\section*{Empty-lattice levels of hcp and the ratio $c/a$}

\textbf{Statement.} Let free electrons of mass $m$ move in a constant potential, with their states folded into the Brillouin zone of an hcp lattice with constants $a$ and $c$. Energies are counted from the lowest level at $\Gamma$, and degeneracies omit spin. With $\beta=\hbar^2/2m$ the lowest levels at the other symmetry points are
\begin{equation}
E_A=\beta\left(\frac{\pi}{c}\right)^2,\quad
E_M=\beta\left(\frac{2\pi}{\sqrt3\,a}\right)^2,\quad
E_K=\beta\left(\frac{4\pi}{3a}\right)^2,
\end{equation}
\begin{equation}
E_L=E_A+E_M,\qquad E_H=E_A+E_K,
\end{equation}
with degeneracies 2, 2, 3, 4 and 6 for $A$, $M$, $K$, $L$ and $H$. For $c/a>\sqrt3/2$ the second level at $\Gamma$ is twofold, and
\begin{equation}
E_{\Gamma}^{(2)}=\beta\left(\frac{2\pi}{c}\right)^2=4E_A,\qquad
\frac{E_{\Gamma}^{(2)}}{E_M}=\frac{3}{(c/a)^2}.
\end{equation}
It lies below $E_M$ when $c/a>\sqrt3$.

The level energy in units of $E_M$ is plotted against $c/a$ for the second level at $\Gamma$ and the lowest levels at the other symmetry points; in these units the curves do not depend on $a$ or $m$. As $c/a$ grows, the second level at $\Gamma$ falls through those at $H$, $L$ and $K$ and finally crosses the $M$ level at $c/a=\sqrt3$.

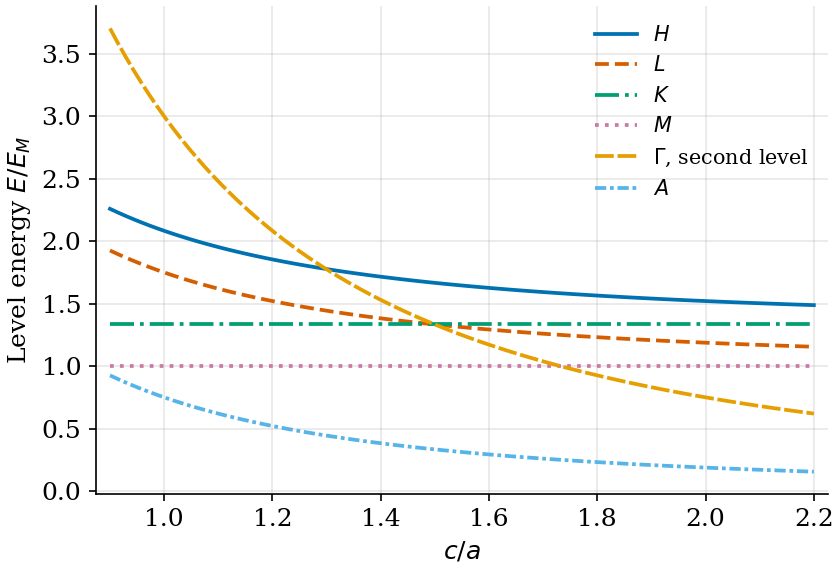

\textbf{Problem.} For a free-electron model of hcp zinc, with $m$ the free-electron mass, these data are made for the exercise: $E_M=$ 6.88 eV and $E_L=$ 8.38 eV. Their errors are independent, each with standard uncertainty $\sigma=$ 0.02 eV. Find $a$, $c$ and $c/a$, and the order of $E_{\Gamma}^{(2)}$ and $E_M$.

\textbf{Answer.} With $D=E_L-E_M$,
\begin{equation}
a=\frac{2\pi\hbar}{\sqrt{6mE_M}},\qquad
c=\frac{\pi\hbar}{\sqrt{2mD}},\qquad
r=\frac ca=\frac{\sqrt3}{2}\sqrt{\frac{E_M}{D}} .
\end{equation}
To first order in the errors,
\begin{equation}
\frac{\sigma_a}{a}=\frac{\sigma}{2E_M},\qquad
\frac{\sigma_c}{c}=\frac{\sigma}{\sqrt2\,D},\qquad
\frac{\sigma_r}{r}=\frac{\sigma}{2D}\sqrt{1+\frac{E_L^2}{E_M^2}} .
\end{equation}
The model parameters are

$a=$ 2.700 $\pm$ 0.004 \AA,

$c=$ 5.01 $\pm$ 0.05 \AA,

$c/a=$ 1.855 $\pm$ 0.019.

The difference $E_M-E_{\Gamma}^{(2)}$ is 0.88 $\pm$ 0.13 eV. It is positive by 6.9 standard uncertainties, so the second level at $\Gamma$ is inferred to lie below $M$.

\textbf{Proof of the levels.} The levels at $\mathbf k$ are $\beta|\mathbf k+\mathbf G|^2$. Take in-plane reciprocal vectors $\mathbf b_1,\mathbf b_2$ of length $g=4\pi/(\sqrt3a)$ at $60^\circ$; the axial one has length $2\pi/c$. For $\mathbf k+\mathbf G$ with in-plane part $x\mathbf b_1+y\mathbf b_2$ and axial part $2\pi z/c$,
\begin{equation}
|\mathbf k+\mathbf G|^2=g^2\left[\tfrac34x^2+\left(y+\tfrac x2\right)^2\right]+\left(\frac{2\pi z}{c}\right)^2 .
\end{equation}
The two parts are minimised separately, and their degeneracies multiply.

At $M$, $x$ is half-integer and $y$ integer. The bracket has minimum $1/4$, at $(\pm\frac12,0)$. At $K$, $x$ and $y$ are integers plus $\frac13$. The minimum is $1/3$, at $(\frac13,\frac13)$, $(-\frac23,\frac13)$ and $(\frac13,-\frac23)$. At $A$, $L$ and $H$, $z=\pm\frac12$ adds $E_A$ and a factor 2.

At $\Gamma$ the shortest nonzero vectors are the two axial ones if $2\pi/c<g$, that is, if $c/a>\sqrt3/2$.

\textbf{Proof of the errors.} Since $D=E_A$, the levels invert to the stated $a$, $c$ and $r$. Differentiation gives
\begin{equation}
\frac{dr}{r}=\frac{E_L}{2E_MD}\,dE_M-\frac{1}{2D}\,dE_L .
\end{equation}
Adding the independent contributions in quadrature gives $\sigma_r$. Likewise $da/a=-dE_M/2E_M$ and $dc/c=(dE_M-dE_L)/2D$ give $\sigma_a$ and $\sigma_c$. Finally,
\begin{equation}
E_M-E_{\Gamma}^{(2)}=E_M-4D=5E_M-4E_L,
\end{equation}
whose standard uncertainty is $\sigma\sqrt{5^2+4^2}$.